Dear colleague,

Your Bosch process alternates $\mathrm{SF_6}$ and $\mathrm{C_4F_8}$ steps at 13.56 MHz, and one fixed match must serve both. I treat each step as a steady linear load $Z_k=R_k+jX_k$ with $R_k>0$, time dependence $e^{j\omega t}$ and $Z_1\neq Z_2$. The match is lossless and reciprocal, and the generator has a real reference resistance $R_0$. My model loads, at the terminals of the inductive coil, have these assumed values:

| Step | $R_k$ (Ω) | $X_k$ (Ω) |
|---|---|---|
| 1, $\mathrm{SF_6}$ | 6 | 80 |
| 2, $\mathrm{C_4F_8}$ | 3 | 84 |

Let $Z_m=R_m+jX_m$ be the load for which the match gives zero reflection. We want the $Z_m$ that minimises the larger of the two reflection magnitudes.

## An attempt that is wrong

**This attempt contains an error, and its answer is wrong.** It starts from

$$|\Gamma_k|=\left|\frac{Z_k-Z_m}{Z_k+Z_m}\right| .\qquad\text{(W)}$$

With $w=\ln Z$ (principal branch), this is $|\tanh u_k|$, where $u_1=(w_m-w_1)/2$ and $u_2=(w_2-w_m)/2$. For $u=a+ib$,

$$|\tanh u|^2=\frac{\cosh 2a-\cos 2b}{\cosh 2a+\cos 2b}.$$

So $|\tanh u|\le r<1$ means $\cos 2b>0$ and

$$\ln\cosh 2a-\ln\cos 2b\le\ln\frac{1+r^2}{1-r^2}.$$

The left side is convex, so if $u_1$ and $u_2$ satisfy this, their mean $(w_2-w_1)/4$ does too. The smallest $r$ is therefore reached at the midpoint $w_m=(w_1+w_2)/2$:

$$Z_m=\sqrt{Z_1}\sqrt{Z_2},\qquad r_{\text{wrong}}=\left|\frac{\sqrt{Z_2}-\sqrt{Z_1}}{\sqrt{Z_2}+\sqrt{Z_1}}\right| .$$

For your two steps this gives $r_{\text{wrong}}=$ 0.0152.

## The symptom

Put a fixed, lossless series capacitor in front of the coil. It can be counted as part of the match, and an opposite series reactance undoes it, so the best achievable reflection cannot change. Yet with an assumed 150 pF, the wrong formula moves from 0.0152 to 0.204.

Purely resistive loads do not reveal the fault, because (W) is correct when $Z_m$ is real.

## The faulty line

The fault is (W): its denominator lacks a complex conjugate. The magnitude $|\Gamma_k|$ depends on the generator through $R_0$ alone, since it is set by $R_0$ and the input impedance of the loaded match. It can therefore be calculated with a source of internal resistance $R_0$ in the generator's place. Seen from the load, this source and the match have the impedance $Z_m^*$, by the conjugate-match theorem for lossless reciprocal two-ports. With open-circuit peak voltage $V$, the load receives $|V|^2R_k/(2|Z_k+Z_m^*|^2)$, and the available power is $|V|^2/(8R_m)$. No power is lost in the match, so

$$1-|\Gamma_k|^2=\frac{4R_kR_m}{|Z_k+Z_m^*|^2},\qquad |\Gamma_k|=\left|\frac{Z_k-Z_m}{Z_k+Z_m^*}\right| .$$

A reactance common to $Z_k$ and $Z_m$ now cancels.

## The mended derivation

Choose the phases so that $\Gamma_k=(Z_k-Z_m)/(Z_k+Z_m^*)$, and define

$$g=\left|\frac{Z_2-Z_1}{Z_2+Z_1^*}\right| .$$

Direct substitution gives

$$1-\Gamma_1^*\Gamma_2=\frac{2R_m(Z_2+Z_1^*)}{(Z_1^*+Z_m)(Z_2+Z_m^*)},$$

and hence

$$\frac{(1-|\Gamma_1|^2)(1-|\Gamma_2|^2)}{|1-\Gamma_1^*\Gamma_2|^2}=\frac{4R_1R_2}{|Z_2+Z_1^*|^2}=1-g^2 .$$

If both magnitudes are at most $r<1$, the numerator is at least $(1-r^2)^2$ and the denominator at most $(1+r^2)^2$. Therefore

$$\sqrt{1-g^2}\ge\frac{1-r^2}{1+r^2}\quad\Longrightarrow\quad r\ge\frac{1-\sqrt{1-g^2}}{g}.$$

Equality holds when $\Gamma_2=-\Gamma_1$. Writing out that condition gives

$$Z_1Z_2-jX_m(Z_1+Z_2)-|Z_m|^2=0,$$

whose imaginary and real parts yield

$$X_m=\frac{R_1X_2+R_2X_1}{R_1+R_2},\qquad R_m=\sqrt{R_1R_2}\,\sqrt{1+\left(\frac{X_2-X_1}{R_1+R_2}\right)^2}.$$

This $R_m$ is positive. A series reactance $-X_m$ followed by an ideal transformer from $R_m$ to $R_0$ realises the match, so the bound is attained:

$$\boxed{r_{\min}=\frac{1-\sqrt{1-g^2}}{g}}$$

For two resistive loads, $Z_m=\sqrt{R_1R_2}$.

## The size of the error

For the model loads, $g=$ 0.508 and $r_{\min}=$ 0.273, reached at $R_m=$ 4.64 Ω and $X_m=$ 82.7 Ω. The wrong answer is too small by a factor of 17.9.

The plot below shows both answers for the model loads, with $Z_1$ and $Z_2$ held fixed, as the reactance of a series capacitor in front of the coil is varied. The correct $r_{\min}$ stays constant, while $r_{\text{wrong}}$ changes with the capacitor, although a lossless series reactance cannot alter the best achievable reflection. The two touch where the capacitor's reactance has the magnitude $X_m=$ 82.7 Ω: it then cancels the reactance of the optimum $Z_m$, and (W) is correct for the real value that remains.

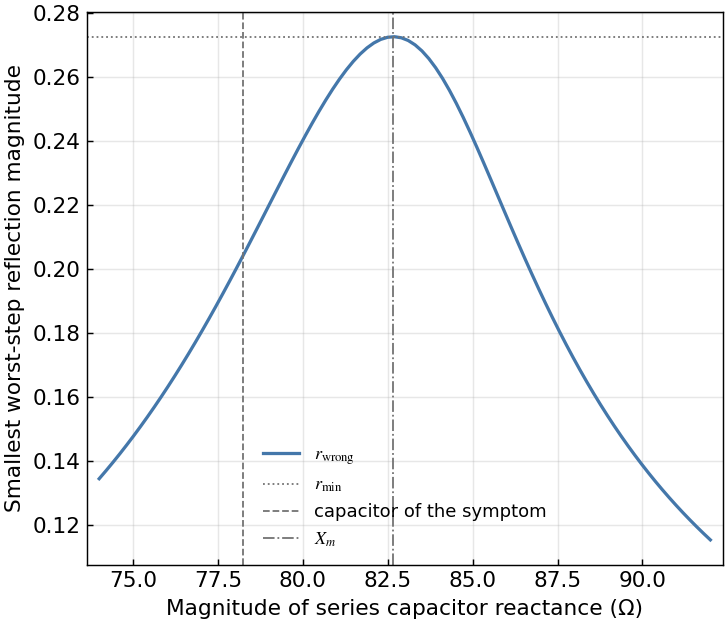

Take a forward power of 2000 W in each step:

| Case | Worst $\lvert\Gamma\rvert$ | Reflected power (W) |
|---|---|---|
| Wrong prediction | 0.0152 | 0.463 |
| Correct optimum | 0.273 | 149 |
| Match built to the wrong $Z_m$ | 0.324 | 210 |

The last row uses the correct reflection formula at $Z_m=\sqrt{Z_1}\sqrt{Z_2}$. The missing conjugate thus does two kinds of harm in this model: it promises too little reflected power in the worse step, and it selects a match whose worst-step reflection is larger than that of the best one.